# The linear-phase assumption and the achromatic circle

The transmission cross-coefficient splits into a focal envelope and a source envelope when the phase difference between two beams is taken to be linear in the fluctuations of focus and of illumination direction. Under that assumption, two beams at equal distance from the optic axis interfere without damping by focal spread. This section locates the assumption, removes it, and evaluates the change for the half-spacing fringes formed by the beams $\mathbf g$ and $-\mathbf g$.

## Premises

Spatial frequencies are two-dimensional vectors, and the exit wave is $\psi(\mathbf r)=\int\psi(\mathbf k)\,e^{2\pi i\mathbf k\cdot\mathbf r}\,d^2k$. A round lens without an aperture multiplies each component by $e^{-i\chi}$, where

$$\chi(\mathbf k;z)=\pi\lambda z k^2+\tfrac{\pi}{2}C_s\lambda^3k^4 . \tag{1}$$

Here $\lambda$ is the electron wavelength, $C_s$ the spherical aberration coefficient and $z$ the defocus, negative for underfocus. Three further premises hold throughout.

1. The illumination is an incoherent mixture of plane waves with transverse wave vectors $\mathbf s$, distributed as $(\pi s_0^2)^{-1}e^{-s^2/s_0^2}$. The angle $\alpha=\lambda s_0$ is the $1/e$ half-angle of the source.
2. The defocus is $z+\delta$, where $\delta$ is Gaussian with zero mean and standard deviation $\Delta$, and is independent of $\mathbf s$. Images with different $\delta$ add in intensity.
3. The specimen is thin, in the sense that a tilt multiplies the exit wave by $e^{2\pi i\mathbf s\cdot\mathbf r}$ and leaves it otherwise unchanged. The exit wave does not depend on $\delta$.

For one member of the mixture, the component $\psi(\mathbf k)$ passes through the lens at $\mathbf k+\mathbf s$. The common factor $e^{2\pi i\mathbf s\cdot\mathbf r}$ drops out of the squared modulus, and the averaged intensity has the spectrum

$$I(\mathbf q)=\int\psi(\mathbf k+\mathbf q)\,\psi^*(\mathbf k)\,T(\mathbf k+\mathbf q,\mathbf k)\,d^2k ,$$

$$T(\mathbf k,\mathbf k')=\left\langle e^{-i\Phi}\right\rangle_{\mathbf s,\delta},\qquad \Phi=\chi(\mathbf k+\mathbf s;z+\delta)-\chi(\mathbf k'+\mathbf s;z+\delta). \tag{2}$$

## Where the assumption enters

Put $\mathbf q=\mathbf k-\mathbf k'$ and insert Eq. (1) into Eq. (2). The terms in $s^4$ cancel between the two beams, so $\Phi$ is a polynomial of third degree in the fluctuations:

$$\Phi=\Phi_0+\underbrace{a\delta+\mathbf v\cdot\mathbf s}_{\text{first order}}+\underbrace{\delta\,\mathbf b\cdot\mathbf s+\tfrac12\mathbf s^{\mathsf T}\mathsf H\,\mathbf s}_{\text{second order}}+\underbrace{C_s\lambda^2s^2\,\mathbf b\cdot\mathbf s}_{\text{third order}} . \tag{3}$$

The constant is $\Phi_0=\chi(\mathbf k;z)-\chi(\mathbf k';z)$, and the coefficients are

$$a=\pi\lambda(k^2-k'^2),\qquad \mathbf b=2\pi\lambda\mathbf q,$$

$$\mathbf v=\nabla\chi(\mathbf k)-\nabla\chi(\mathbf k'),\qquad \nabla\chi(\mathbf k)=2\pi\lambda\,(z+C_s\lambda^2k^2)\,\mathbf k,$$

$$\mathsf H=2\pi C_s\lambda^3\left[(k^2-k'^2)\,\mathsf 1+2\left(\mathbf k\mathbf k^{\mathsf T}-\mathbf k'\mathbf k'^{\mathsf T}\right)\right].$$

The linear-phase assumption is the truncation of Eq. (3) after first order. The exponential is then a function of $\delta$ times a function of $\mathbf s$, and the two independent averages are $\langle e^{-ia\delta}\rangle=e^{-a^2\Delta^2/2}$ and $\langle e^{-i\mathbf v\cdot\mathbf s}\rangle=e^{-s_0^2v^2/4}$. Their product gives

$$T_1=e^{-i\Phi_0}\exp\!\left[-\tfrac12\pi^2\lambda^2\Delta^2(k^2-k'^2)^2\right]\exp\!\left[-\left(\frac{\alpha}{2\lambda}\right)^2\left|\nabla\chi(\mathbf k)-\nabla\chi(\mathbf k')\right|^2\right]. \tag{4}$$

For $k=k'$ the focal factor equals one, whatever the value of $\Delta$. This is the achromatic circle.

The full sensitivity of the phase to focus, however, is

$$\frac{\partial\Phi}{\partial\delta}=a+\mathbf b\cdot\mathbf s=\pi\lambda\left(|\mathbf k+\mathbf s|^2-|\mathbf k'+\mathbf s|^2\right).$$

Each direction of illumination therefore has its own achromatic circles, centred on $\mathbf k=-\mathbf s$. A pair with $k=k'$ stays achromatic for tilts perpendicular to $\mathbf q$ and becomes sensitive to focus for any tilt with a component along $\mathbf q$. By dropping the mixed term $\delta\,\mathbf b\cdot\mathbf s$, Eq. (4) assigns the circles of the axial ray to the whole source.

## The coefficient with the second-order phase

Keep both second-order terms of Eq. (3). At fixed $\mathbf s$ the phase is still linear in $\delta$, so the focal average gives $\exp[-\tfrac12\Delta^2(a+\mathbf b\cdot\mathbf s)^2]$. Expanding this square and including the source distribution leaves

$$T_2=e^{-i\Phi_0}\,e^{-a^2\Delta^2/2}\int\frac{d^2s}{\pi s_0^2}\,\exp\!\left(-\frac{\mathbf s^{\mathsf T}\mathsf M\,\mathbf s}{s_0^2}-i\,\mathbf w\cdot\mathbf s\right),$$

with

$$\mathsf M=\mathsf 1+\frac{s_0^2}{2}\left(\Delta^2\,\mathbf b\mathbf b^{\mathsf T}+i\mathsf H\right),\qquad \mathbf w=\mathbf v-i\Delta^2a\,\mathbf b .$$

The matrix $\mathsf M$ is symmetric and has a positive definite real part, so the Gaussian integral converges:

$$T_2=\frac{e^{-i\Phi_0}\,e^{-a^2\Delta^2/2}}{\sqrt{\det\mathsf M}}\,\exp\!\left(-\frac{s_0^2}{4}\,\mathbf w^{\mathsf T}\mathsf M^{-1}\mathbf w\right). \tag{5}$$

The transpose carries no complex conjugation, and the square root is continued from its value one at $\mathsf M=\mathsf 1$. Setting $\mathbf b$ and $\mathsf H$ to zero recovers Eq. (4). For $C_s=0$ the third-order term of Eq. (3) is absent, and Eq. (5) is the complete average.

Now take two beams on a circle of radius $g$, separated by an angle $\theta$. Then $\Phi_0=0$, $a=0$, $q=2g\sin(\theta/2)$ and

$$\mathbf w=\mathbf v=2\pi\lambda\,(z-z_0)\,\mathbf q,\qquad z_0=-C_s\lambda^2g^2 .$$

At the defocus $z_0$ the gradient of $\chi$ vanishes all round the circle. Choose the first axis along $\mathbf q$, so that the two beams lie at $g\,(\pm\sin\tfrac\theta2,\cos\tfrac\theta2)$. The matrix $\mathbf k\mathbf k^{\mathsf T}-\mathbf k'\mathbf k'^{\mathsf T}$ then has zero diagonal and off-diagonal elements $g^2\sin\theta$. With the dimensionless quantities

$$\zeta=2\pi\alpha g\,(z-z_0),\qquad u=8\pi^2\alpha^2\Delta^2g^2,\qquad \kappa=2\pi C_s\lambda\alpha^2g^2,$$

the matrix becomes

$$\mathsf M=\begin{pmatrix}1+u\sin^2(\theta/2)&i\kappa\sin\theta\\ i\kappa\sin\theta&1\end{pmatrix}.$$

Its determinant $D$ also fixes the one element of the inverse that is needed, $(\mathsf M^{-1})_{11}=1/D$. Hence

$$T_2=\frac{1}{\sqrt D}\exp\!\left[-\frac{\zeta^2\sin^2(\theta/2)}{D}\right],\qquad D=1+u\sin^2\frac\theta2+\kappa^2\sin^2\theta . \tag{6}$$

The linear-phase result is Eq. (6) with $D$ replaced by one. Through $u$, the focal spread acts on every pair of distinct beams on the circle.

## Half-spacing fringes

Let the exit wave of an fcc crystal viewed along [001] consist of the direct beam and the four beams of type 200, with $g=1/d_{200}$. Among these five beams, $(\mathbf g,-\mathbf g)$ is the single pair whose difference is $2\mathbf g$. For this pair Eq. (3) reduces to

$$\Phi=4\pi\lambda g\,s_x\left(z-z_0+\delta+C_s\lambda^2s^2\right), \tag{7}$$

where $s_x$ is the component of $\mathbf s$ along $\mathbf g$. The phase is odd in $\mathbf s$ and the source is even, so $T$ is real. In terms of the beam amplitudes $\psi_{\pm\mathbf g}$, the image contains the fringe

$$2\,|\psi_{\mathbf g}\psi_{-\mathbf g}|\;T\cos(4\pi\mathbf g\cdot\mathbf r+\varphi),\qquad \varphi=\arg\left(\psi_{\mathbf g}\psi_{-\mathbf g}^*\right),$$

of period $d_{200}/2$. A relative change in $T$ is thus the same relative change in the fringe amplitude, whatever the beam amplitudes are.

At $\theta=\pi$ the term in $\kappa$ vanishes, and the mixed term is the whole second-order correction:

$$T_1=e^{-\zeta^2},\qquad T_2=\frac{1}{\sqrt{1+u}}\exp\!\left(-\frac{\zeta^2}{1+u}\right). \tag{8}$$

Expansion in $u$ gives the first correction to the achromatic result,

$$T_2=T_1\left[1+u\left(\zeta^2-\tfrac12\right)+O(u^2)\right]. \tag{9}$$

The parameter $u$ vanishes if either $\alpha$ or $\Delta$ does, and at fixed $\alpha$ and $\Delta$ it does not depend on the wavelength. For $C_s=0$ and large $u$, the peak amplitude $(1+u)^{-1/2}$ falls as $1/g$.

Equation (7) shows how the loss arises. Each member of the mixture forms fringes of full amplitude, displaced along $\mathbf g$ by $\Phi/4\pi g$. At $z=z_0$ the second-order displacement is $\lambda s_x\delta$, a tilt angle times a focus error. Its root mean square is $X=\alpha\Delta/\sqrt2$, and averaging the displaced fringes lowers their amplitude at leading order by $\tfrac12(4\pi gX)^2=u/2$, in agreement with Eq. (9).

The dependence on defocus follows from writing $T_1=\exp[-(z-z_0)^2/2\sigma^2]$, with

$$\sigma=\frac{1}{2\sqrt2\,\pi\alpha g},\qquad u=\frac{\Delta^2}{\sigma^2}.$$

The length $\sigma$ is the depth of focus that the source allows the fringes. Equation (8) becomes

$$T_2=\frac{\sigma}{\sqrt{\sigma^2+\Delta^2}}\exp\!\left[-\frac{(z-z_0)^2}{2(\sigma^2+\Delta^2)}\right], \tag{10}$$

which is the convolution of $T_1$ with the distribution of $\delta$. Focal spread lowers the peak, widens it, and leaves the area $\int T_2\,dz=\sqrt{2\pi}\,\sigma$ unchanged. Equating the two expressions in Eq. (8) shows that the curves cross at

$$|z-z_0|=z_\times=\sigma\sqrt{\frac{(1+u)\ln(1+u)}{u}} .$$

Closer to $z_0$ the correction weakens the fringes, and farther away it strengthens them.

## A bound on the remaining term

The third-order term of Eq. (7) is all that $T_2$ omits. Write $\mathbf s=s_0(x,y)$ and $\rho^2=x^2+y^2$, and define $\eta=4\pi gC_s\alpha^3$, taking $C_s\ge0$. At fixed $\zeta$ and $\Delta$, $u$ is of order $\alpha^2$ and $\eta$ of order $\alpha^3$. After the focal average, the untruncated coefficient is

$$T=\left\langle e^{-ux^2}\cos\left(2\zeta x+\eta x\rho^2\right)\right\rangle, \tag{11}$$

where the remaining average has the weight $e^{-\rho^2}/\pi$. The addition formula for the cosine separates $T$ into parts even and odd in $\zeta$:

$$T_{\rm e}=\left\langle e^{-ux^2}\cos(2\zeta x)\cos(\eta x\rho^2)\right\rangle,\qquad T_{\rm o}=-\left\langle e^{-ux^2}\sin(2\zeta x)\sin(\eta x\rho^2)\right\rangle .$$

At $\eta=0$ the even part is $T_2$ and the odd part vanishes. Integration in polar coordinates gives $\langle x^2\rho^4\rangle=3$ and $\langle x^2\rho^2\rangle=1$. The inequalities $1-\cos t\le t^2/2$ and $|\sin t|\le|t|$ then yield

$$|T_{\rm e}-T_2|\le\tfrac32\eta^2,\qquad |T_{\rm o}|\le2|\zeta|\,\eta . \tag{12}$$

Thus $T_2$ gives the value at $z_0$, and the mean of the values at any two defoci placed symmetrically about $z_0$, to within $\tfrac32\eta^2$.

For a numerical evaluation, the average over $y$ in the complex form of Eq. (11) supplies a factor $(1+i\eta x)^{-1/2}$ and leaves one integral:

$$T=\frac{1}{\sqrt\pi}\int_{-\infty}^{\infty}\frac{e^{-(1+u)x^2}}{(1+\eta^2x^2)^{1/4}}\cos\!\left(2\zeta x+\eta x^3+\tfrac12\arctan\eta x\right)dx . \tag{13}$$

## Size of the correction

The specimen is a model fcc metal foil, standing in for Au[001], with an assumed lattice parameter of 0.4 nm. Then $d_{200}$ = 0.200 nm, $g$ = 5 nm$^{-1}$, and the half-spacing fringes have a period of 0.100 nm. The microscope operates at $U$ = 200 kV, with the assumed parameters $C_s$ = 0.5 mm, $\Delta$ = 8 nm and $\alpha$ = 0.001 rad. All the numbers below belong to this model.

The relativistic wavelength, $\lambda=hc/\sqrt{eU(eU+2m_ec^2)}$, is 2.51 pm, and the fringes of Eq. (8) are strongest at $z_0$ = −78.6 nm. At that defocus the linear-phase assumption gives $T_1=1$. For comparison, a pair $(2\mathbf g,\mathbf 0)$ carrying the same frequency by linear imaging would have a focal factor of 2.4 × 10⁻⁹ in Eq. (4).

The depth of focus is $\sigma$ = 22.5 nm, so that $u$ = 0.126. The mixed term displaces the fringes by $X$ = 5.66 pm in root mean square and lowers the peak to $T_2$ = 0.942. This is a loss of 5.8%, for which the leading term $u/2$ of Eq. (9) gives 6.3%. The width in defocus grows from $\sigma$ to 23.9 nm, and the correction changes sign at $z_\times$ = 23.2 nm.

The third-order parameter is $\eta$ = 0.0314. By Eq. (12) it changes the peak by at most 0.0015, less than a thirtieth of the second-order loss. The table compares the two truncations with the untruncated integral.

| $z-z_0$ (nm) | $T_1$, Eq. (8) | $T_2$, Eq. (8) | $T$, Eq. (13) |
|---|---|---|---|
| −40 | 0.206 | 0.232 | 0.237 |
| −20 | 0.674 | 0.664 | 0.682 |
| 0 | 1 | 0.942 | 0.941 |
| +20 | 0.674 | 0.664 | 0.646 |
| +40 | 0.206 | 0.232 | 0.227 |

At 40 nm from $z_0$, the second-order correction raises the amplitude by 12%. The rows at ±20 nm lie near the crossing, where that correction passes through zero, and there the odd third-order part is the larger of the two. Averaging those two rows removes the odd part and gives 0.664, against $T_2$ = 0.664.

The peak of $T_2$ is lower and wider than that of $T_1$, as the plot of the coefficients against $z-z_0$ shows for $\alpha$ = 0.001 rad, $\Delta$ = 8 nm and $C_s$ = 0.5 mm. The two curves cross at $z_\times$ = 23.2 nm on either side of $z_0$, and beyond these points the linear-phase assumption underestimates the fringes. The untruncated $T$ of Eq. (13) follows $T_2$ closely, with its peak shifted slightly towards underfocus by the third-order term.

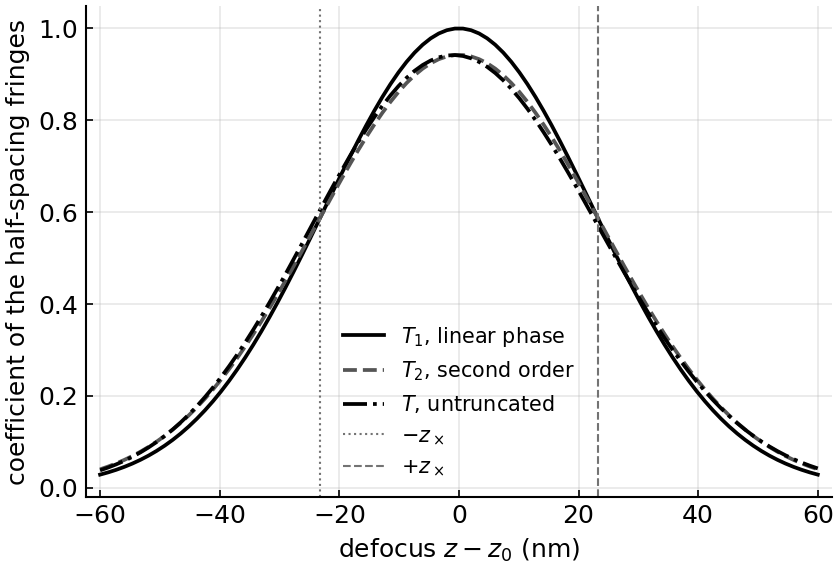

The same five beams also form 220 fringes, from pairs with $\theta=\pi/2$. With $\kappa$ = 0.197, Eq. (6) gives these a peak value $(1+u/2+\kappa^2)^{-1/2}$ = 0.953 to second order.

Finally, Eq. (8) turns the assumption into a condition on the illumination. The peak of $T_2$ for the half-spacing fringes lies within a fraction $\varepsilon$ of the achromatic value if

$$\alpha\Delta\le\frac{\sqrt{(1-\varepsilon)^{-2}-1}}{2\sqrt2\,\pi g}.$$

For $\varepsilon$ = 0.01 and the focal spread of the model, the source half-angle must not exceed 0.40 mrad.